\section*{Largest dimple pitch that prevents sticking between dimples}

\subsection*{Premises and conventions}

A uniform strip of thickness $t$ rests on parallel rows of dimples of height $h$. The rows run across the strip at pitch $p$. The coordinate $x$ runs along the strip, and $w(x)$ is its downward deflection from the flat position. Thus $w=0$ at a dimple row and $w=h$ where the strip touches the substrate.

\begin{itemize}
\item The strip is isotropic and linearly elastic, with Young's modulus $E$ and Poisson ratio $\nu$. It is flat when unloaded.
\item Slopes are small, and shear deformation is neglected. The strip carries no axial force.
\item The strip is wide: strain across its width is zero. All energies and forces below are per unit width.
\item Each dimple row acts as a line support that pushes upward. Dimple tips carry no adhesion energy.
\item Contact between strip and substrate lowers the energy by $W>0$ per unit area. Surface forces across an open gap are neglected.
\item No weight, pressure or voltage acts after collapse. A collapsed span has one contact patch.
\end{itemize}

With zero strain across the width and zero stress through the thickness, Hooke's law gives $\sigma_{xx}=E'\varepsilon_{xx}$, where
\begin{equation}
E'=\frac{E}{1-\nu^2}.
\end{equation}
The bending strain at distance $z$ from the midplane has magnitude $|z\,w''|$. Integration of $E'z^2$ over the thickness gives the bending stiffness
\begin{equation}
D=\int_{-t/2}^{t/2}E'z^2\,dz=\frac{E't^3}{12},
\end{equation}
and the bending energy is $\tfrac12 D\int (w'')^2dx$.

\subsection*{Step 1: energy of one free segment}

Take the free segment between a dimple row at $x=0$ and the nearer patch edge at $x=a$. Let $\theta$ be the slope at the row. The patch is flat, and a slope jump at its edge would cost infinite bending energy. Hence
\begin{equation}
w(0)=0,\qquad w'(0)=\theta,\qquad w(a)=h,\qquad w'(a)=0.
\label{bc}
\end{equation}
There is no distributed load, so equilibrium requires $w''''=0$. The cubic that meets \eqref{bc} is, with $\xi=x/a$,
\begin{equation}
w=\theta a\,\xi+(3h-2\theta a)\xi^2+(\theta a-2h)\xi^3.
\label{shape}
\end{equation}
It minimises the bending energy at fixed $a$ and $\theta$. To see this, add any smooth $\eta$ with $\eta=\eta'=0$ at both ends. Two integrations by parts give
\begin{equation}
\int_0^a w''\eta''\,dx=\int_0^a w''''\eta\,dx=0,
\end{equation}
so the energy changes by $\tfrac12D\int(\eta'')^2dx\ge0$.

From \eqref{shape},
\begin{equation}
a^2w''=(6h-4\theta a)+(6\theta a-12h)\xi .
\end{equation}
Squaring and integrating over $\xi$ from 0 to 1 gives $12h^2-12h\theta a+4\theta^2a^2$. The segment energy is therefore
\begin{equation}
e(a,\theta)=\frac{D}{a^3}\left(6h^2-6h\theta a+2\theta^2a^2\right).
\label{segment}
\end{equation}

\subsection*{Step 2: energy of a span in the repeated pattern}

Let every span collapse, with neighbouring spans mirror images of each other about the row between them. Mirror symmetry then requires $\theta=0$ at every row. Equation \eqref{segment} reduces to
\begin{equation}
e(a,0)=\frac{6Dh^2}{a^3}=\frac{E't^3h^2}{2a^3}.
\end{equation}
The shape is $w=h(3\xi^2-2\xi^3)$, which rises monotonically from 0 to $h$. The free segment therefore does not touch the substrate before the patch edge.

Let the two free segments of a span have lengths $a$ and $b$. The patch has width $p-a-b$. Relative to the flat, uncollapsed span,
\begin{equation}
U(a,b)=\frac{E't^3h^2}{2}\left(\frac1{a^3}+\frac1{b^3}\right)-W(p-a-b).
\label{span}
\end{equation}

\subsection*{Step 3: equilibrium of the patch}

A patch of positive width is in equilibrium when both derivatives of $U$ vanish:
\begin{equation}
\frac{\partial U}{\partial a}=-\frac{3E't^3h^2}{2a^4}+W=0,
\qquad
\frac{\partial U}{\partial b}=-\frac{3E't^3h^2}{2b^4}+W=0 .
\end{equation}
Both equations have the same positive root, $a=b=s$, with
\begin{equation}
\boxed{\;s=\left(\frac{3E't^3h^2}{2W}\right)^{1/4}
=\left(\frac{3Et^3h^2}{2(1-\nu^2)W}\right)^{1/4}\;}
\label{s}
\end{equation}
The patch thus lies midway between the rows. Its width is $p-2s$, which is positive if and only if
\begin{equation}
\boxed{\;p>2s\;}
\label{persist}
\end{equation}

The edge curvature gives a second route to \eqref{s}. At $x=a=s$ it is $w''=-6h/s^2$, so
\begin{equation}
\tfrac12D\,(w'')^2=\frac{18Dh^2}{s^4}=\frac{3E't^3h^2}{2s^4}=W .
\end{equation}
The bending energy density just outside the edge equals the work of adhesion.

\subsection*{Step 4: what happens at smaller pitch}

Let $p\le2s$. A patch of positive width has $a+b<p\le2s$, so at least one free length is below $s$. The derivative of $U$ with respect to that length is negative. The energy falls as that free length grows, and the patch is not in equilibrium.

When the patch has shrunk to a line, its adhesion energy is zero. Replace the deflection $w$ by $\lambda w$ and lower $\lambda$ from 1 to 0. The supports remain satisfied, while the bending energy falls as $\lambda^2$. Line contact is therefore not an equilibrium either, and the strip can return to the flat state with falling energy. For the repeated pattern the largest pitch that prevents sticking is
\begin{equation}
p_{\max}=2s .
\end{equation}

\subsection*{Step 5: stability, with rotation at the rows allowed}

Persistence requires a minimum of energy, also against disturbances that break the mirror symmetry. Let a row rotate by a small $\theta$, and let the free lengths to its right and left become $s+\delta_R$ and $s+\delta_L$. The slope seen from the row towards the patch is $\theta$ on the right and $-\theta$ on the left. The energy belonging to this row is
\begin{equation}
F=e(s+\delta_R,\theta)+e(s+\delta_L,-\theta)+W(2s+\delta_R+\delta_L)+\text{const}.
\end{equation}
First-order terms cancel by \eqref{s} and by symmetry. The second-order terms are
\begin{equation}
\delta^2F=D\left[\frac{36h^2}{s^5}(\delta_R^2+\delta_L^2)
+\frac{12h\theta}{s^3}(\delta_R-\delta_L)+\frac{4\theta^2}{s}\right].
\end{equation}
Completing the squares gives
\begin{equation}
\delta^2F=D\left\{\frac{36h^2}{s^5}\left[\left(\delta_R+\frac{s^2\theta}{6h}\right)^2
+\left(\delta_L-\frac{s^2\theta}{6h}\right)^2\right]+\frac{2\theta^2}{s}\right\},
\end{equation}
which is positive unless $\theta=\delta_R=\delta_L=0$. The flat patches separate the rows from one another, so the energy of the whole strip is a sum of such terms. The collapsed pattern is a local minimum whenever $p>2s$.

The supports also remain loaded. Each adjoining segment has a shear force of magnitude $D|w'''|=12Dh/s^3$, and the row pushes the strip upward with the sum $24Dh/s^3$. This agrees with the premise that dimples can push.

\subsection*{Step 6: comparison with the uncollapsed span}

Equation \eqref{s} gives $E't^3h^2=2Ws^4/3$. Insert this and $a=b=s$ in \eqref{span}:
\begin{equation}
U_{\min}=\frac{2Ws}{3}-W(p-2s)=W\left(\frac{8s}{3}-p\right).
\label{umin}
\end{equation}
The collapsed span has the lower energy if and only if
\begin{equation}
\boxed{\;p>\frac{8s}{3}\;}
\end{equation}
For $2s<p<8s/3$ the patch is metastable: its energy exceeds that of the flat span, yet it sits in a local minimum. Preventing a persistent patch therefore requires $p\le2s$; the weaker condition $p\le8s/3$ does not suffice.

Consider release by symmetric shrinkage of the patch. Between $a=b=s$ and $a=b=p/2$ the energy rises. After line contact it falls, by the scaling argument of Step 4. At line contact
\begin{equation}
U_{\rm line}=\frac{8E't^3h^2}{p^3}=\frac{16Ws^4}{3p^3},
\end{equation}
so the barrier along this path is
\begin{equation}
\Delta U=U_{\rm line}-U_{\min}
=Ws\left[\frac{16}{3}\left(\frac sp\right)^3-\frac83+\frac ps\right].
\label{barrier}
\end{equation}
With $r=p/s$, the bracket vanishes at $r=2$ and has derivative $1-16/r^4$, which is positive for $r>2$. The barrier opens at $p=2s$ and grows with pitch.

The plot below shows $U_{\rm line}$ and $U_{\min}$ for the repeated pattern in units of $Ws$, against the pitch in units of $s$, with the flat span as zero. The gap between the two curves is the barrier $\Delta U$, which opens from zero at $p=2s$. Up to $p=8s/3$ the equilibrium patch lies above the flat span and is metastable; beyond that pitch it lies below.

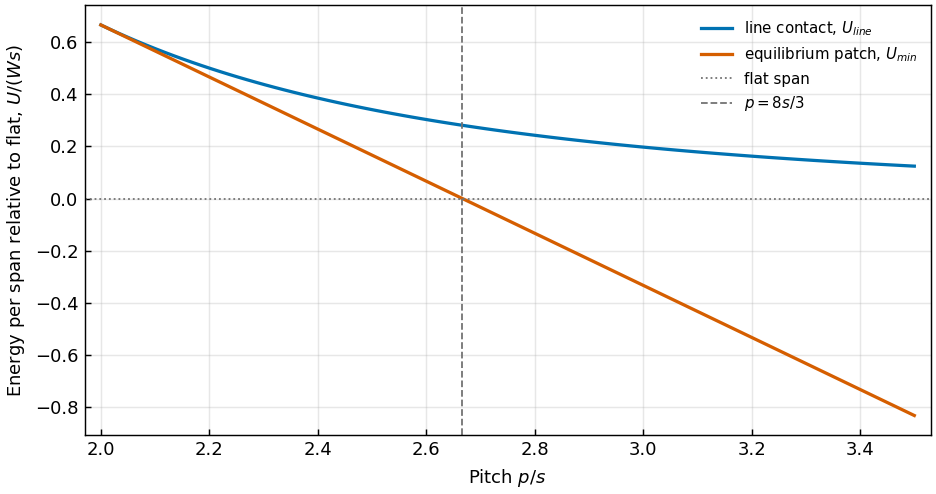

\subsection*{Step 7: one collapsed span with free neighbours}

Now let a single span collapse, with the strip beyond its two rows free to lift and tilt. These outer parts stay straight and exert no moment on the span. The slope $\theta$ then adjusts to minimise \eqref{segment}:
\begin{equation}
-6ha+4\theta a^2=0,\qquad \theta=\frac{3h}{2a},\qquad
e=\frac{3Dh^2}{2a^3}=\frac{E't^3h^2}{8a^3}.
\end{equation}
This is one quarter of the energy at zero slope. Repeating Steps 3 and 6 with this factor replaces $s$ by
\begin{equation}
s_{\rm f}=\frac{s}{4^{1/4}}=\frac{s}{\sqrt2}.
\end{equation}
An isolated patch can persist if $p>\sqrt2\,s$, and it has lower energy than the flat span if $p>4\sqrt2\,s/3$. Where neighbours can lift freely, the pitch limit is therefore $\sqrt2\,s$. The limit $2s$ belongs to the repeated pattern, in which neighbouring spans hold the slope at zero.

\subsection*{Numerical illustration}

Take a model polysilicon plate strip with $t=$ 2 $\mu$m and $h=$ 1 $\mu$m. The assumed parameters are $E=$ 160 GPa, $\nu=$ 0.2 and $W=$ 0.01 J/m$^2$. Then $E'=$ 167 GPa, and \eqref{s} gives $s=$ 119 $\mu$m.

\begin{center}
\begin{tabular}{lcc}
 & patch can persist & patch has lower energy \\
 & above pitch ($\mu$m) & above pitch ($\mu$m) \\
\hline
Repeated pattern & 238 & 317 \\
Isolated span, free neighbours & 168 & 224
\end{tabular}
\end{center}

The largest slope in the repeated pattern is $3h/(2s)=$ 0.0126, and for the isolated patch it is $3h/(2s_{\rm f})=$ 0.0178, consistent with the small-slope premise.

For a chosen pitch of 280 $\mu$m, the repeated pattern has patches 42.2 $\mu$m wide. By \eqref{umin} each collapsed span lies 0.312 $Ws$ above the flat span, and by \eqref{barrier} the barrier along the symmetric path is 0.0964 $Ws$. The patches are metastable. To exclude the repeated pattern in this model, the pitch must not exceed 238 $\mu$m; to exclude the isolated patch as well, it must not exceed 168 $\mu$m.